Binding, emission order and yield in perovskite emitters

Conventions. An undoped emitter holds N electron–hole pairs per volume (D = 3) or per area of one layer (D = 2). Of these, F are free pairs, so the free electrons and the free holes each have density F, and X are excitons: N = F + X. The free fraction is x = F/N. The binding energy E_b is positive and is measured from the bottom of the free-pair continuum. T is the temperature, k is Boltzmann's constant, and m_e and m_h are the isotropic effective masses.

Premises. Electrons, holes and excitons are dilute, so that Boltzmann statistics apply, and each species is thermal at T. The exciton has one bound orbital level, whose four spin states share one energy. Interactions other than the binding are left out.

PROBLEM 1. The mass-action constant

Electrons, holes and excitons are in equilibrium under the reaction electron + hole ⇌ exciton. Find F²/X in D dimensions.

Solution. Let ζ_e and ζ_h be the chemical potentials of electrons and holes, each measured from its own band edge. A species of mass m has the kinetic energy ħ²q²/2m. Its sum over wave vectors, per unit volume or area, factorises into D equal Gaussian integrals:

∫ d^Dq/(2π)^D exp(−ħ²q²/2mkT) = [(1/2π) ∫ dq exp(−ħ²q²/2mkT)]^D = (mkT/2πħ²)^(D/2).

With two spin states for each carrier,

F = 2 (m_e kT/2πħ²)^(D/2) exp(ζ_e/kT),
F = 2 (m_h kT/2πħ²)^(D/2) exp(ζ_h/kT).

The exciton has mass M = m_e + m_h, four spin states and the energy −E_b + ħ²q²/2M. Equilibrium of the reaction sets its chemical potential to ζ_e + ζ_h, hence

X = 4 (MkT/2πħ²)^(D/2) exp[(ζ_e + ζ_h + E_b)/kT].

In the quotient F²/X the chemical potentials cancel. The spin factors give 2·2/4 = 1, and the masses combine to the reduced mass m_r = m_e m_h/M:

F²/X = K, with K = n_Q exp(−E_b/kT) and n_Q = (m_r kT/2πħ²)^(D/2).

K is a density of the same kind as N: per volume for D = 3, per area for D = 2.

PROBLEM 2. The free fraction

Express x through N/K, and find its limits at low and high density.

Solution. Insert F = xN and X = (1 − x)N into F²/X = K:

x²/(1 − x) = K/N.

This is the Saha balance. Written as (N/K)x² + x − 1 = 0, it has one positive root,

x = 2/[1 + √(1 + 4N/K)].

For N ≪ K the root expands to x ≈ 1 − N/K, so nearly all pairs are free. For N ≫ K it becomes x ≈ √(K/N), so most pairs are bound, while the density of free pairs still grows as F ≈ √(KN). At N = K the free fraction is 0.618.

K is therefore the density at which the population changes from free to bound. At fixed temperature and reduced mass it falls by a factor e for each increase of E_b by kT.

PROBLEM 3. The order of the emission

Excitons emit at the rate Γ_r per exciton. Free pairs emit at the rate BF² per volume or area. Both coefficients are independent of density, and emitted light is not reabsorbed. Find how the emission rate R depends on N.

Solution. With X = F²/K,

R = Γ_r X + BF² = (Γ_r/K + B) F².

Both channels thus follow the square of the free-pair density, including the one that is linear in X. The dependence on N comes from F = xN. The two limits of Problem 2 give

N ≪ K: R ≈ (Γ_r/K + B) N²,
N ≫ K: R ≈ (Γ_r + BK) N.

Between them, define the local order p = d ln R/d ln N = 2 d ln F/d ln N. From N = F + F²/K,

d ln N/d ln F = (1 + 2F/K)/(1 + F/K).

Since F/K = X/F = (1 − x)/x, the numerator equals (2 − x)/x and the denominator equals 1/x. Hence

p = 2/(2 − x).

The order falls smoothly from 2 at x = 1 to 1 at x = 0. At N = K it is 1.45. The coefficients Γ_r and B do not enter p, so the order measures the free fraction directly: x = 2 − 2/p.

PROBLEM 4. Yield against linear trapping

Pairs are supplied at the rate G per volume or area. Traps remove free pairs at the rate γF and excitons at the rate Γ_t X. The balance F²/X = K is maintained. Find the internal yield η = R/G, and its dependence on E_b at low current.

Solution. Write Γ = Γ_r + Γ_t for the total decay rate of an exciton. In the steady state, supply equals loss:

G = γF + BF² + ΓF²/K.

Define the supply rate

G_s = γ²K/(Γ + BK).

The balance then reads G = γF + γ²F²/G_s, and its positive root is

F = (G_s/2γ)(S − 1), with S = √(1 + 4G/G_s).

Division of R = (Γ_r/K + B)F² by G, with 4G/G_s = (S − 1)(S + 1), gives

η = η_m (S − 1)/(S + 1), with η_m = (Γ_r + BK)/(Γ + BK).

For G ≪ G_s, S − 1 ≈ 2G/G_s and S + 1 ≈ 2, so

η ≈ η_m G/G_s = (Γ_r/K + B) G/γ².

If also BK ≪ Γ_r, the exciton channel carries the emission and

η ≈ (Γ_r G/γ² n_Q) exp(E_b/kT).

This is the exponential gain from binding. It holds at fixed G, T, reduced mass and rate coefficients. Its origin is the competition of a loss linear in F with an emission quadratic in F, whose coefficient is Γ_r/K.

The gain is bounded. For G ≫ G_s the yield tends to η_m, and at G = G_s it equals 0.382 η_m. When BK ≪ Γ, G_s is proportional to K and falls as exp(−E_b/kT). Stronger binding at a fixed current therefore ends its own exponential gain once G_s has dropped to G.

The temperature dependence carries an additional term from n_Q. If Γ_r, γ and G do not depend on T, the low-current law gives

d ln η/d(1/kT) = E_b + (D/2)kT.

The slope of ln η against 1/kT then exceeds the binding energy by kT for D = 2 and by 3kT/2 for D = 3.

PROBLEM 5. When the balance cannot keep up

Pairs are supplied as free carriers. They bind at the rate CF², and excitons dissociate at a rate d per exciton. Find the condition for the Saha balance during emission, and the low-current yield when the condition fails.

Solution. In equilibrium without decay, binding and dissociation cancel: CF² = dX. Comparison with F²/X = K gives d = CK. Dissociation thus slows as exp(−E_b/kT) when C and n_Q are fixed.

With decay, the steady state of the excitons is

CF² − CKX = ΓX,

and therefore

F²/X = K*, with K* = K + Γ/C.

The Saha balance requires CK ≫ Γ: an exciton must dissociate many times before it decays. When this fails, the ratio F²/X is still a constant, but a larger one. The balance of free pairs is

G = γF + BF² + (CF² − CKX) = γF + BF² + ΓF²/K*,

which has the form used in Problem 4. All results of Problems 2 to 4 that are written in terms of K hold in this steady state with K replaced by K*. In particular, for G ≪ γ²K*/(Γ + BK*),

η ≈ (Γ_r/K* + B) G/γ².

The two terms of K* are equal at the binding energy

E* = kT ln(C n_Q/Γ),

provided C n_Q > Γ. When BK* ≪ Γ_r, the low-current yield is proportional to 1/[exp(−E_b/kT) + exp(−E*/kT)], and at fixed temperature and coefficients

kT d ln η/dE_b = 1/{1 + exp[(E_b − E*)/kT]}.

The slope is near 1 for E_b well below E*, which is the Saha law. It is 1/2 at E_b = E* and tends to 0 far above. There each bound pair decays before it can dissociate, and the yield approaches (CΓ_r/Γ + B)G/γ², which no longer contains E_b.

PROBLEM 6. Layered lead iodide with n = 1

In an n = 1 layered lead iodide, each single lead iodide layer is treated as an independent sheet with D = 2. Compare binding energies of 200 meV and 300 meV at 300 K. The model takes an assumed reduced mass of 0.15 free-electron masses and these assumed coefficients:

Γ_r = 10⁹ s⁻¹, Γ_t = 10⁸ s⁻¹, γ = 10⁸ s⁻¹,
B = 10⁻³ cm² s⁻¹, C = 10 cm² s⁻¹.

They are the same for both binding energies. Find (a) the density at which the emission changes order, (b) whether the Saha balance is maintained, and (c) the gain in yield from the stronger binding.

Solution. (a) The quantum density is n_Q = m_r kT/2πħ² = 8.10 × 10¹¹ cm⁻² per layer. In the Saha balance, the order changes around

K = 3.54 × 10⁸ cm⁻² for 200 meV,
K = 7.39 × 10⁶ cm⁻² for 300 meV.

(b) The dissociation rate CK is 3.54 × 10⁹ s⁻¹ for the weaker binding and 7.39 × 10⁷ s⁻¹ for the stronger. The total decay rate is Γ = 1.10 × 10⁹ s⁻¹. Dissociation is faster than decay in the first case and slower in the second. The dividing energy is E* = 230 meV, inside the range considered. The densities that control the steady state are therefore

K* = 4.64 × 10⁸ cm⁻² for 200 meV,
K* = 1.17 × 10⁸ cm⁻² for 300 meV.

At a pair density N = 10⁹ cm⁻² per layer, the free fraction and the order follow from Problems 2 and 3. The Saha rows use K and describe the limit of large C. The steady-state rows use K*.

E_b (meV) | closure | x | order p
200 | Saha | 0.444 | 1.29
300 | Saha | 0.0824 | 1.04
200 | steady state | 0.487 | 1.32
300 | steady state | 0.289 | 1.17

This density is less than a hundredth of n_Q, in accord with Boltzmann statistics. In both closures the stronger binding brings the emission closer to first order.

(c) Take a low supply G = 10¹¹ cm⁻² s⁻¹ and a high supply G = 10¹⁶ cm⁻² s⁻¹ per layer. With one elementary charge per pair, they correspond to current densities of 1.60 × 10⁻⁸ A cm⁻² and 0.00160 A cm⁻² delivered to the layer. The full expression for η in Problem 4 gives

E_b (meV) | closure | η at low supply | η at high supply
200 | Saha | 2.83 × 10⁻⁵ | 0.520
300 | Saha | 0.00135 | 0.838
200 | steady state | 2.16 × 10⁻⁵ | 0.480
300 | steady state | 8.52 × 10⁻⁵ | 0.657

The low supply is less than a hundredth of G_s in every row, and BK* is less than a thousandth of Γ_r. The low-current law therefore applies. In the Saha balance it predicts a gain of exp(ΔE_b/kT) = 47.9 from the stronger binding, where ΔE_b is the difference of the two binding energies. The full expression gives 47.7.

With the finite binding rate, the gain is 3.95, less than a tenth of the Saha value. At the high supply it is 1.37, because the yields there approach their common bound near Γ_r/Γ. Binding beyond 300 meV can raise the low-current yield by at most a further factor of 1.07, the limit in which K vanishes.

The plot below shows the yield η against E_b for both closures at the low supply G = 10¹¹ cm⁻² s⁻¹ and the high supply G = 10¹⁶ cm⁻² s⁻¹, with T = 300 K and the reduced mass and rate coefficients of this problem held fixed. At the low supply the Saha curve keeps rising almost exponentially, while the steady-state curve bends away from it around E* and levels off. At the high supply both curves flatten toward strong binding, the steady-state one at a lower yield.

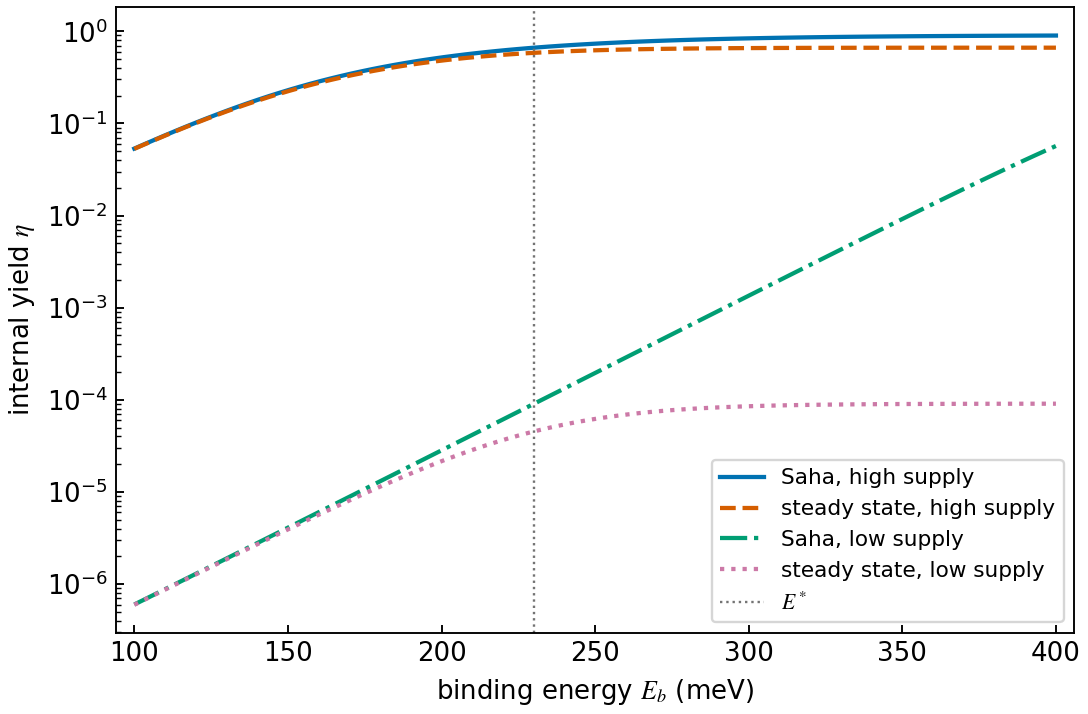

For this model layer, stronger binding thus moves the emission toward first order and raises the low-current yield. The exponential rise with E_b/kT belongs to binding energies well below E*, where excitons dissociate faster than they decay, and to supplies well below G_s.